Neutron kinematics and the Maxwellian flux in wavelength

STATEMENT

A free nonrelativistic neutron of mass m and wavelength λ has speed v, kinetic energy E and flight time t over a path of length L given by

v = h/(mλ),  E = h²/(2mλ²),  t = mLλ/h,  (1)

where h is the Planck constant. With λ in ångströms,

E = 81.80/λ² meV,  v = 3956/λ m/s.

Let the neutrons come from a moderator in which they form a classical gas in equilibrium at temperature T. With k the Boltzmann constant, the speed, wavelength and flight time of a neutron of energy kT are

v_T = √(2kT/m),  λ_T = h/√(2mkT),  t_T = L/v_T.  (2)

A beam of total flux Φ then has the spectra in energy and in wavelength

φ_E(E) = Φ [E/(kT)²] exp(−E/kT),  (3)

φ_λ(λ) = 2Φ (λ_T⁴/λ⁵) exp(−λ_T²/λ²),  (4)

in which λ_T²/λ² = h²/(2mkTλ²). The energy spectrum peaks at E = kT. The wavelength spectrum peaks at

λ_p = h/√(5mkT) = √(2/5) λ_T,  (5)

where the neutron energy is 5kT/2. If N neutrons of this spectrum start together at t = 0 and travel to a detector at distance L, they arrive at the rate

r(t) = 2N (t_T⁴/t⁵) exp(−t_T²/t²),  (6)

which peaks at

t_p = L √(m/(5kT)).  (7)

PREMISES AND CONVENTIONS

The results hold under the following premises.

(a) The neutrons are nonrelativistic and obey the de Broglie relation p = h/λ, where p is the momentum. Between source and detector they move freely, with no force, scattering or loss.

(b) In the moderator the neutrons form a uniform, isotropic, classical gas of number density n, with the Boltzmann distribution at temperature T.

(c) The outward-moving neutrons keep this distribution up to a plane emitting face of area A, and every neutron that reaches the face passes through it unchanged.

(d) The detector, of area A_d, lies on the normal to the face at distance L and faces the source. Face and detector are taken in the limit of small size compared with L, so that all paths have length L and run along the normal. Every arriving neutron is counted, except in step 7, where an efficiency is introduced.

(e) For the time spectrum, the source emits with the distribution of (b) and (c) during an interval τ at t = 0. The limit τ → 0 is taken with the number N of neutrons sent to the detector held fixed.

Flux means the number of neutrons crossing unit area at the detector in unit time. For any variable y that labels the neutrons, φ_y dy is the flux in an interval of positive width dy. Each spectrum is thus a density with respect to its own variable, and its integral over that variable is Φ.

DERIVATION

1. Kinematics

By (a), p = mv = h/λ, so that v = h/(mλ). The kinetic energy is E = p²/(2m) = h²/(2mλ²). The speed is constant in flight, so t = L/v = mLλ/h. This proves (1), and the numerical coefficients follow on inserting h, the neutron mass and λ = 1 Å.

Setting E = kT in (1) gives the scales (2). The reduced energy x = E/kT can therefore be written in four equivalent ways:

x = E/kT = v²/v_T² = λ_T²/λ² = t_T²/t².  (8)

2. Speeds in the moderator

By (b), the probability of a velocity in the element d³v is proportional to exp(−mv²/(2kT)) d³v = exp(−v²/v_T²) d³v. The velocities with speed between v and v + dv fill a shell of volume 4πv² dv. Since

∫₀^∞ v² exp(−v²/v_T²) dv = √π v_T³/4,

the normalised distribution of speeds is

f(v) = (4/√π) (v²/v_T³) exp(−v²/v_T²).  (9)

3. From density to flux

Consider the neutrons with speeds in dv and directions in a solid angle dΩ at an angle θ to the outward normal. By isotropy their number density is n f(v) dv dΩ/(4π). Those that cross the face in a time dt lie in an oblique cylinder of base A and height v cos θ dt. By (c), they leave at the rate

n f(v) dv [dΩ/(4π)] A v cos θ.

By (d), the detector subtends dΩ = A_d/L² at cos θ = 1. No neutron is lost on the way, so division by A_d gives the flux at the detector:

φ_v(v) = [nA/(4πL²)] v f(v).  (10)

The beam is thus weighted by one more power of v than the gas that feeds it. Using

∫₀^∞ v³ exp(−v²/v_T²) dv = v_T⁴/2,

the integral of v f(v) is 2v_T/√π, and the total flux is

Φ = nA v_T/(2π^(3/2) L²).

Eliminating nA/L² from (10) in favour of Φ gives

φ_v(v) = 2Φ (v³/v_T⁴) exp(−v²/v_T²).  (11)

4. Change of variable

If y is a monotonic function of v, corresponding intervals dy and dv contain the same neutrons. Hence

φ_y = φ_v |dv/dy|.  (12)

For the energy, dE/dv = mv. With mv² = 2E and mv_T² = 2kT,

φ_E = 2Φ [v²/(mv_T⁴)] exp(−x) = 2Φ [mv²/(mv_T²)²] exp(−x) = Φ [E/(kT)²] exp(−E/kT),

which is (3).

For the wavelength, v = v_T λ_T/λ, so that |dv/dλ| = v_T λ_T/λ². Then

φ_λ = 2Φ [λ_T³/(v_T λ³)] (v_T λ_T/λ²) exp(−x) = 2Φ (λ_T⁴/λ⁵) exp(−λ_T²/λ²),

which is (4). Of the five inverse powers of λ, two come from the shell in velocity space, one from the flux weighting and two from the change of variable.

5. The maxima

The logarithmic derivative of (3) is

d(ln φ_E)/dE = 1/E − 1/(kT).

It is positive for E < kT and negative for E > kT, so φ_E has its maximum at E = kT. The logarithmic derivative of (4) is

d(ln φ_λ)/dλ = −5/λ + 2λ_T²/λ³ = (2λ_T² − 5λ²)/λ³.

It changes sign once, from positive to negative, at λ² = 2λ_T²/5. Substituting λ_T² = h²/(2mkT) gives (5), and by (8) the energy there is 5kT/2.

The two maxima belong to different neutrons because equal intervals of wavelength are unequal intervals of energy. To see this for any power law, let y = y_T x^s, with a positive constant y_T and s ≠ 0. By (3), the fraction of the flux in dx is

x exp(−x) dx.  (13)

Dividing by |dy/dx| = |s| y_T x^(s−1) gives

φ_y = Φ x^(2−s) exp(−x)/(|s| y_T).  (14)

The logarithmic derivative with respect to x is (2 − s)/x − 1. For s < 2 the maximum therefore lies at

E = (2 − s) kT.  (15)

This is kT for the energy spectrum (s = 1), 3kT/2 for the speed spectrum (s = 1/2) and 5kT/2 for the wavelength spectrum (s = −1/2).

6. The time spectrum

By (e), N = ΦA_d τ neutrons are sent to the detector, and the fraction φ_λ dλ/Φ of them has wavelengths in dλ. All start at t = 0, so a neutron of wavelength λ arrives at t = mLλ/h. The arrival rate is

r(t) = N (φ_λ/Φ) dλ/dt,  with dλ/dt = h/(mL) = λ_T/t_T.

Inserting (4) with λ = λ_T t/t_T gives (6). Since dλ/dt is constant, the time spectrum has the shape of the wavelength spectrum, and its maximum lies at t_p = mLλ_p/h = √(2/5) t_T. This is (7). Solved for the temperature, it reads

T = mL²/(5k t_p²).  (16)

To find the width, put u = (t_p/t)² = 2x/5. By (14), r is proportional to x^(5/2) exp(−x), so that

r(t)/r(t_p) = [u exp(1 − u)]^(5/2).

The bracket rises from 0 to 1 as u goes from 0 to 1 and then falls towards 0. There are consequently two points of half height, given by

u exp(1 − u) = 2^(−2/5).  (17)

The roots are u = 1.94 and u = 0.428, and the corresponding times t = t_p/√u are 0.718 t_p and 1.53 t_p.

The neutrons that have arrived by time t are those whose reduced energy exceeds x = t_T²/t². Integrating (13) by parts, their fraction is

G = ∫ₓ^∞ x′ exp(−x′) dx′ = (1 + x) exp(−x).  (18)

With x = λ_T²/λ², G is also the fraction of the flux at wavelengths below λ. It tends to 1 as t → ∞, which confirms the normalisation of (4) and (6). At the peak, G = (7/2) exp(−5/2).

The mean arrival time follows from (13) with t = t_T x^(−1/2):

⟨t⟩ = t_T ∫₀^∞ x^(1/2) exp(−x) dx = (√π/2) t_T.  (19)

7. A detector with efficiency proportional to wavelength

Suppose that the efficiency is proportional to 1/v, and hence to λ and t, over a recorded range that includes the peak. The count rate is then proportional to t⁻⁴ exp(−t_T²/t²). Its logarithmic derivative, −4/t + 2t_T²/t³, changes sign from positive to negative at

t_c = t_T/√2,  (20)

where E = 2kT. Putting t_c in place of t_p in (16) returns 4T/5. The counts must therefore be divided by the efficiency before (16) is applied.

NUMERICAL ILLUSTRATION

An H₂O moderator at T = 290 K is viewed over a flight path of L = 10 m. It is treated as a model source: premises (a) to (e) are assumed, with the neutron temperature equal to that of the water, and the figures are those of this model.

The thermal energy is kT = 24.99 meV. By (1), the flight time grows by 2.528 ms for each ångström of wavelength. Equations (1) and (15) place the three maxima as follows.

Maximum of φ_E: E = 25.0 meV, λ = 1.81 Å, v = 2187 m/s, t = 4.57 ms.

Maximum of φ_v: E = 37.5 meV, λ = 1.48 Å, v = 2678 m/s, t = 3.73 ms.

Maximum of φ_λ and of r: E = 62.5 meV, λ = 1.14 Å, v = 3457 m/s, t = 2.89 ms.

The spectra φ_E, φ_v and φ_λ, each divided by its maximum, are plotted against the wavelength of the neutrons for T = 290 K, with vertical lines at the energies of the three maxima. All three describe the same beam, yet the maximum moves from 1.81 Å for the flux per unit energy to 1.48 Å per unit speed and 1.14 Å per unit wavelength. Since t is proportional to λ, the curve of φ_λ also gives the shape of the arrival rate r(t), with its steep rise and slower fall.

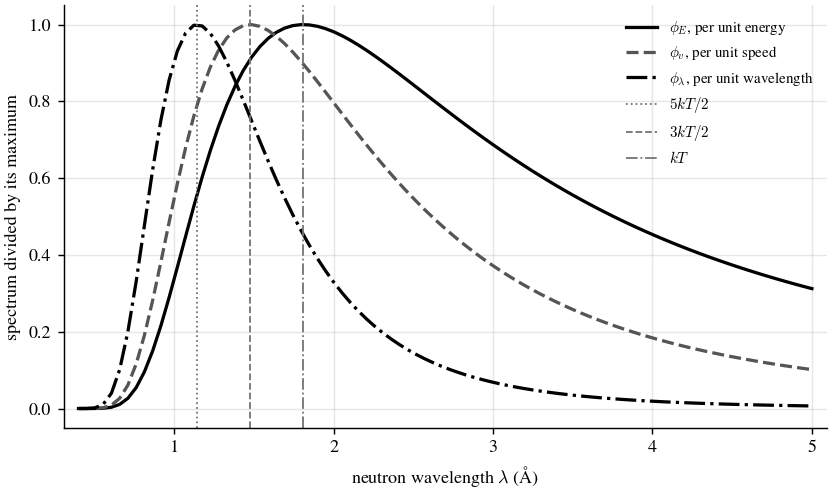

By (6), the arrival rate at the peak is 0.355 N per millisecond. By (17), the rate passes half this height at 2.08 ms and at 4.42 ms, a full width of 2.35 ms, and the fall takes longer than the rise. By (18), 28.7 % of the neutrons arrive before the peak. By (19), the mean arrival time is 4.05 ms, later than the peak.

The band from 1 Å to 2 Å arrives between 2.53 ms and 5.06 ms. The difference of (18) between its ends shows that it carries 64.0 % of the neutrons.

A detector with efficiency proportional to λ records its maximum at t_c = 3.23 ms. Inserted in (16), this time gives an apparent temperature of 232 K. After division by the efficiency the maximum returns to t_p = 2.89 ms, and (16) gives the source temperature of 290 K.